Appendix. The second-order Douglas–Kroll–Hess Hamiltonian

Conventions

One electron moves in a static, real potential energy V(r), with no vector potential. Hartree atomic units are used (ħ = mₑ = e = 4πε₀ = 1): energies are in hartree, lengths are in bohr, and the speed of light is the inverse of the fine-structure constant, c = 137.036. The Dirac Hamiltonian is

H = cα·p + βc² + V.   (1)

Block matrices are written row by row, with a semicolon between the rows. In the standard representation α = (0, σ; σ, 0) and β = (1, 0; 0, −1), where σ is the vector of Pauli matrices. Hence β² = 1, βα = −αβ, and (α·a)² = a² for a vector a with commuting components.

An operator is even if it commutes with β and odd if it anticommutes with β. Even operators are block diagonal, whereas odd operators couple the upper and lower components. The aim is to make H even through second order in V by unitary transformations, without expanding in 1/c. The upper-left block, marked by a superscript +, is then the two-component Hamiltonian of the electronic states. Expansions in V are treated as formal power series, and the subscript on ℰ (even), O (odd) and W gives the order in V.

The kernel of an operator X is X(p,p′) = ⟨p|X|p′⟩, with ⟨p|p′⟩ = δ³(p − p′). For the potential,

V(p,p′) = (2π)⁻³ ∫ V(r) exp[−i(p − p′)·r] d³r.

Problem 1. The free electron

Define the functions of momentum

E_p = c√(p² + c²),  A_p = √[(E_p + c²)/(2E_p)],  K_p = c/(E_p + c²),   (2)

and the operator R = K_p α·p. Show that U₀ = A_p(1 + βR) is unitary and makes the free Hamiltonian even.

Solution. R is Hermitian and odd, and it commutes with functions of p². From c²p² = (E_p − c²)(E_p + c²) it follows that

R² = (E_p − c²)/(E_p + c²),  A_p²(1 + R²) = 1.   (3)

The adjoint of U₀ is A_p(1 − βR), and (βR)² = −R². Therefore U₀U₀† = U₀†U₀ = A_p²(1 + R²) = 1. The square of U₀ is

U₀² = A_p²(1 − R² + 2βR) = (c² + cβα·p)/E_p,

so the free Hamiltonian can be written as cα·p + βc² = E_p βU₀². Since βR anticommutes with β, we have U₀β = βU₀†, and thus

U₀(cα·p + βc²)U₀† = E_p βU₀†U₀ = βE_p ≡ ℰ₀.   (4)

The upper block carries the energies +E_p and the lower block the energies −E_p.

Problem 2. The transformed potential

Apply U₀ to the full Hamiltonian and separate the potential term into its even and odd parts.

Solution. Because V commutes with β and R anticommutes with it,

(1 + βR)V(1 − βR) = V + RVR + β(RV − VR).

The first two terms are even and the last is odd. Hence H₁ = U₀HU₀† = ℰ₀ + ℰ₁ + O₁, with

ℰ₁ = A_p(V + RVR)A_p,  O₁ = βA_p[R,V]A_p.   (5)

The commutator [R,V] is anti-Hermitian and odd, which makes O₁ Hermitian. With Q = K_p σ·p we have R = (0, Q; Q, 0), and the blocks are

ℰ₁⁺ = A_p(V + QVQ)A_p,  O₁ = (0, b; b†, 0),   (6)

where b = A_p(QV − VQ)A_p has the kernel

b(p,p′) = A_p A_p′ V(p,p′)(K_p σ·p − K_p′ σ·p′).   (7)

Dropping O₁ and subtracting the rest energy defines the first-order Douglas–Kroll–Hess Hamiltonian (DKH1),

h⁽¹⁾ = E_p − c² + ℰ₁⁺.   (8)

Problem 3. Removing the first-order odd term

Let U₁ = exp(W₁), where W₁ is anti-Hermitian, odd and of first order in V. Find the W₁ for which U₁H₁U₁† has no odd term of first order.

Solution. The commutator expansion of the transformation is

U₁H₁U₁† = H₁ + [W₁,H₁] + ½[W₁,[W₁,H₁]] + … .   (9)

Its first-order terms are ℰ₁ + O₁ + [W₁,ℰ₀]. The commutator of an odd and an even operator is odd, so the condition is

[W₁,ℰ₀] + O₁ = 0.   (10)

Moving β to the left through the odd operator W₁ gives

[W₁,βE_p] = −β(W₁E_p + E_pW₁).

Equation (10) therefore becomes W₁E_p + E_pW₁ = βO₁. In a kernel, a function of momentum standing on the left is evaluated at p and one standing on the right at p′. This gives

W₁(p,p′) = βO₁(p,p′)/(E_p + E_p′).   (11)

The denominator is the distance between a free level at +E_p and a free level at −E_p′. It is at least 2c², so the odd solution exists and is unique. It is anti-Hermitian as required, because (βO₁)† = O₁β = −βO₁ and the denominator is real and symmetric in p and p′. In blocks,

W₁ = (0, w; −w†, 0),  w(p,p′) = b(p,p′)/(E_p + E_p′).   (12)

Problem 4. The second-order even term

Collect the terms of second order in V and obtain the two-component Hamiltonian through that order.

Solution. The second-order terms of (9) are

[W₁,ℰ₁] + [W₁,O₁] + ½[W₁,[W₁,ℰ₀]].

By (10) the inner commutator in the last term equals −O₁, so that term cancels half of the middle one. What remains is the odd operator O₂ = [W₁,ℰ₁] and the even operator

ℰ₂ = ½[W₁,O₁].   (13)

A further transformation exp(W₂) removes O₂ if [W₂,ℰ₀] + O₂ = 0, which is solved as in Problem 3. Since W₂ is of second order, every other term that it generates is of third or higher order, and ℰ₂ is unchanged.

The choice of an exponential does not affect (13) either. For a series U₁ = 1 + W₁ + aW₁² + … with real a, the product U₁U₁† is 1 + (2a − 1)W₁² + …, so unitarity fixes a = ½.

From (6) and (12), the upper-left block of W₁O₁ is wb† and that of O₁W₁ is −bw†. The second-order Hamiltonian (DKH2) is therefore

h⁽²⁾ = E_p − c² + A_p(V + QVQ)A_p + ℰ₂⁺,  ℰ₂⁺ = ½(wb† + bw†).   (14)

Written as an integral over an intermediate momentum q, the new term has the kernel

ℰ₂⁺(p,p′) = ½ ∫ d³q b(p,q) b(p′,q)† [1/(E_p + E_q) + 1/(E_p′ + E_q)],   (15)

where the dagger acts on the 2 × 2 spin matrix. For p = p′ the integrand is positive semidefinite: at second order, coupling to the negative-energy states pushes a free electronic level upward.

Problem 5. Slow electrons

Find the leading form of ℰ₂ when all momenta that contribute to (15), including q, are small compared with c. This premise holds for c → ∞ with a fixed potential and a fixed wave function whose Fourier transforms decay faster than any power.

Solution. In this limit A_p → 1, K_p → 1/(2c) and E_p + E_p′ → 2c². The denominator in (11) becomes a constant, so the operators can be written in position space. With [p,V] = −i∇V, equations (5) and (11) give

O₁ → −iβα·∇V/(2c),  W₁ → −iα·∇V/(4c³).

The components of ∇V commute with one another, so that

[α·∇V, βα·∇V] = −2β(∇V)².

The two prefactors multiply to −1/(8c⁴). Including the factor ½ of (13), we obtain

ℰ₂ → β(∇V)²/(8c⁴),  ℰ₂⁺ → +(∇V)²/(8c⁴).   (16)

In the electronic block the limit is a local, spin-independent, non-negative potential of order c⁻⁴.

Problem 6. The point nucleus

For V = −Z/r, compare the limit (16) with the full kernel (15) at p = p′ = 0.

Solution. Here (∇V)² = Z²/r⁴. For a continuous wave function that does not vanish at the nucleus, the expectation value of (16) contains ∫ dr/r², which diverges at r = 0.

The Coulomb kernel is V(p,p′) = −Z/(2π²|p − p′|²). At zero momentum A_p = 1, so (7) gives b(0,q) = −A_q K_q V(0,q) σ·q. Equations (2) and (3) give A_q²K_q²q² = (E_q − c²)/(2E_q), and (15) becomes

ℰ₂⁺(0,0) = ∫ d³q V(0,q)² (E_q − c²)/[2E_q(E_q + c²)].

Substitute q = c sinh t, so that E_q = c² cosh t, and then y = tanh(t/2):

ℰ₂⁺(0,0) = [Z²/(2π³c³)] ∫₀^∞ dt/(1 + cosh t)²
 = [Z²/(4π³c³)] ∫₀¹ (1 − y²) dy = Z²/(6π³c³).   (17)

This value is finite, and it is of order c⁻³ instead of c⁻⁴. The momentum q = c corresponds to y = √2 − 1. Integrating from there to y = 1 shows that momenta q > c supply the fraction √2 − 1 of (17), whatever the value of c. A point nucleus thus violates the premise of Problem 5, and the following problems keep the full momentum dependence of (14).

The full kernel and its slow-electron limit agree only for q ≪ c, as the plot of their contributions to ℰ₂⁺(0,0) per unit q/c shows; both are divided by the value (17), which makes them independent of Z and c. The limit stays at 3/4 for every q, so its integral diverges, whereas the full integrand falls off, eventually as q⁻³, and encloses unit area. The part of that area to the right of the line q = c is the fraction √2 − 1.

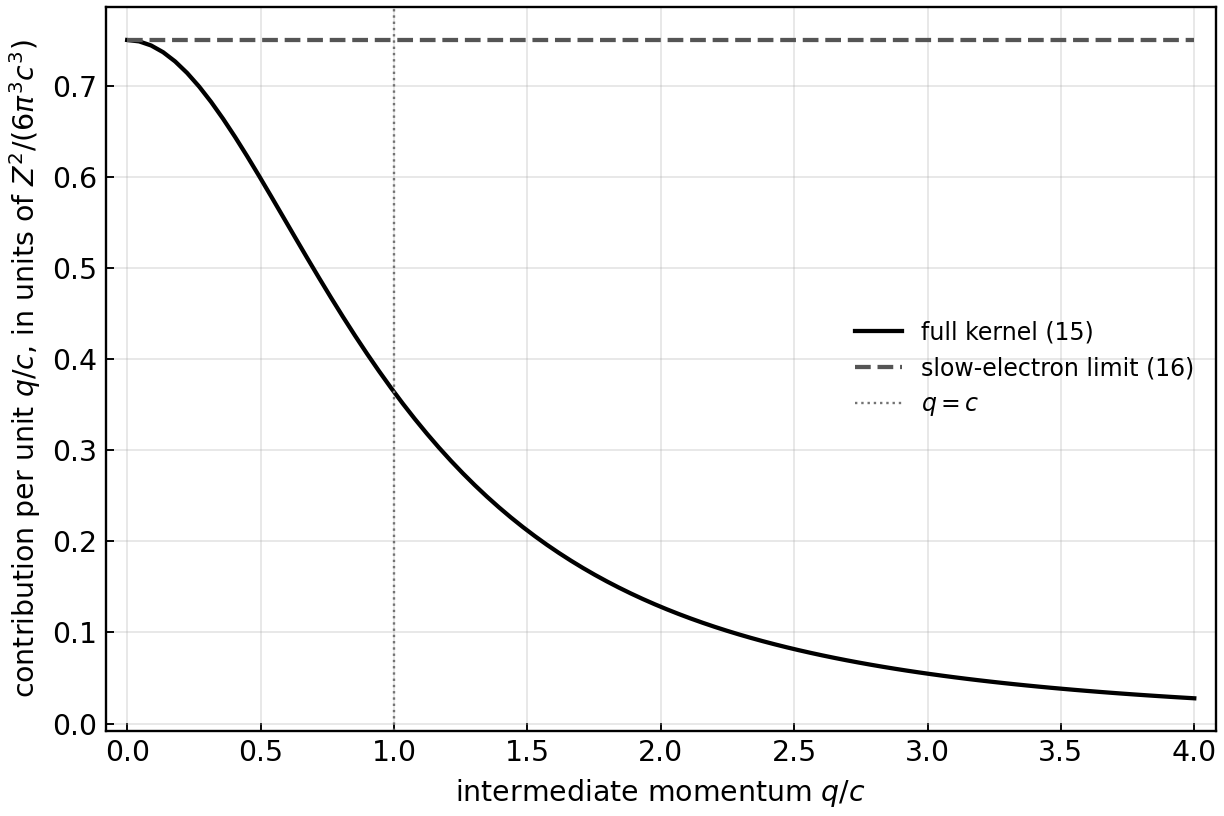

Problem 7. The Hamiltonian in a finite basis

Let V be spherically symmetric, and let g_k(r), k = 1, …, N, be real, linearly independent s functions, all multiplied by the same spin function. Construct h⁽¹⁾ and h⁽²⁾ from the matrices

S_kl = ∫ g_k g_l d³r,  T_kl = ½ ∫ ∇g_k·∇g_l d³r,
V_kl = ∫ g_k V g_l d³r,  Y_kl = ∫ V ∇g_k·∇g_l d³r.

Use the functions σ·p g_k to span the lower components (restricted kinetic balance).

Solution. First solve the generalized eigenvalue problem

TC = ½SCP²,  CᵀSC = 1,   (18)

where P is diagonal with positive entries p_i in ascending order. The functions χ_i = Σ_k C_ki g_k are orthonormal and diagonalize the matrix of p². Because (σ·p)² = p², the lower functions φ_i = σ·p χ_i/p_i are orthonormal as well, and ⟨χ_i|σ·p|φ_j⟩ = p_i δ_ij.

For an s function, σ·p χ_i = −i(σ·n) dχ_i/dr, where n is the radial unit vector. Since (σ·n)² = 1, the potential matrices of the upper and lower functions contain no spin operator:

v_ij = Σ_kl C_ki V_kl C_lj,  u_ij = Σ_kl C_ki Y_kl C_lj/(p_i p_j).

The Dirac Hamiltonian is then represented by the real symmetric 2N × 2N matrix

D = (c² + v, cP; cP, −c² + u).   (19)

In this space α·p is the odd matrix (0, P; P, 0), whose square is diagonal, and V is the even matrix (v, 0; 0, u). These are the properties from which (4), (5), (11) and (13) were derived, so those equations carry over with sums in place of integrals.

Let E_i, A_i and K_i be the functions (2) at p = p_i, and let ρ be the diagonal matrix with entries ρ_i = K_i p_i. Inserting R = (0, ρ; ρ, 0) in (5) gives

h⁽¹⁾_ij = (E_i − c²)δ_ij + A_i A_j(v_ij + ρ_i u_ij ρ_j),   (20)

b_ij = A_i A_j(ρ_i u_ij − v_ij ρ_j).   (21)

With w_ij = b_ij/(E_i + E_j), equation (14) becomes

h⁽²⁾_ij = h⁽¹⁾_ij + ½ Σ_m b_im b_jm [1/(E_i + E_m) + 1/(E_j + E_m)].   (22)

Let ε₁ and ε₂ be the lowest eigenvalues of h⁽¹⁾ and h⁽²⁾. Let ε_D be eigenvalue number N + 1 of D, counted from below, minus c². The matrix h⁽¹⁾ + c² is an N × N principal submatrix of U₀DU₀†, which has the same spectrum as D. Cauchy's interlacing theorem therefore gives

ε₁ ≤ ε_D.   (23)

Problem 8. Gaussian integrals

Evaluate the four matrices of Problem 7 for V = −Z/r and the normalized functions g_k = (2ζ_k/π)^(3/4) exp(−ζ_k r²).

Solution. Put s = ζ_k + ζ_l. The product of the gradients is ∇g_k·∇g_l = 4ζ_kζ_l r² g_k g_l. The integrals of exp(−sr²) over all space with the weights 1, r², 1/r and r are, in that order, (π/s)^(3/2), [3/(2s)](π/s)^(3/2), 2π/s and 2π/s². Including the normalization factors gives

S_kl = [2√(ζ_kζ_l)/s]^(3/2),  T_kl = (3ζ_kζ_l/s) S_kl,
V_kl = −2Z√(s/π) S_kl,  Y_kl = (4ζ_kζ_l/s) V_kl.   (24)

All four are finite, so (22) is a finite sum of finite terms for a point nucleus.

Problem 9. The hydrogenic 1s level at Z = 80

The model is one electron bound to a fixed point nucleus with Z = 80. Take N = 8 Gaussians with exponents ζ_k = fZ²η^(k−1), using the assumed basis parameters f = 0.1 and η = 3.5. Compute the nonrelativistic, DKH1, DKH2 and Dirac energies in this basis. Separate the error of truncating the series in V from the error of the basis.

Solution. The exponents run from 640 to 4.12 × 10⁶ bohr⁻². Solving (18) with the integrals (24) gives the following momenta and kinematic factors.

i    p_i/c    A_i    ρ_i
1    0.301    0.9894    0.1471
2    0.718    0.9520    0.3217
3    1.42    0.8877    0.5188
4    2.69    0.8210    0.6955
5    5.06    0.7726    0.8217
6    9.49    0.7432    0.9001
7    17.9    0.7266    0.9456
8    34.4    0.7173    0.9713

The momenta extend from below c to above it, so the basis reaches into the region q > c found in Problem 6.

The matrix D has eight eigenvalues below −c². The ninth lies between 0 and c² and represents the 1s level, with energy ε_D after subtraction of c². The nonrelativistic energy ε_NR is the lowest eigenvalue of ½P² + v. Diagonalizing these two matrices and those of (20) and (22) gives, in hartree:

Hamiltonian    energy    energy − ε_D
Nonrelativistic    -3199.02    330.92
DKH1    -3680.40    -150.46
DKH2    -3521.68    8.26
Dirac matrix    -3529.94    0

DKH1 lies below the Dirac matrix value, in agreement with (23). Adding ℰ₂⁺ raises the level by 158.7 hartree and leaves a deviation whose magnitude is less than a fifth of that of DKH1. Of the relativistic shift ε_D − ε_NR = -330.9 hartree, DKH1 gives 145.5 percent and DKH2 gives 97.5 percent.

To check the sign and the factor ½ in (13), replace V by λV at fixed basis. By Problem 4, the differences ε₂ − ε₁ and ε_D − ε₁ then have the same leading term, of order λ², so their ratio must tend to 1 as λ → 0. The ratio is 1.055 at λ = 1 and 1.000 at λ = 0.002.

For a point nucleus with Z < c, the Schrödinger and Dirac equations have the closed-form 1s energies

−Z²/2 = -3200.00 hartree,
c²[√(1 − Z²/c²) − 1] = -3532.19 hartree.

The basis errors, defined as the matrix value minus the closed-form value, are thus 0.98 hartree in the nonrelativistic case and 2.25 hartree in the Dirac case.

In this eight-function basis the DKH2 energy of the model is ε₂ = -3521.68 hartree. Its deviation from the closed-form Dirac energy is 10.51 hartree, of which 8.26 hartree comes from stopping at second order in V and 2.25 hartree from the basis.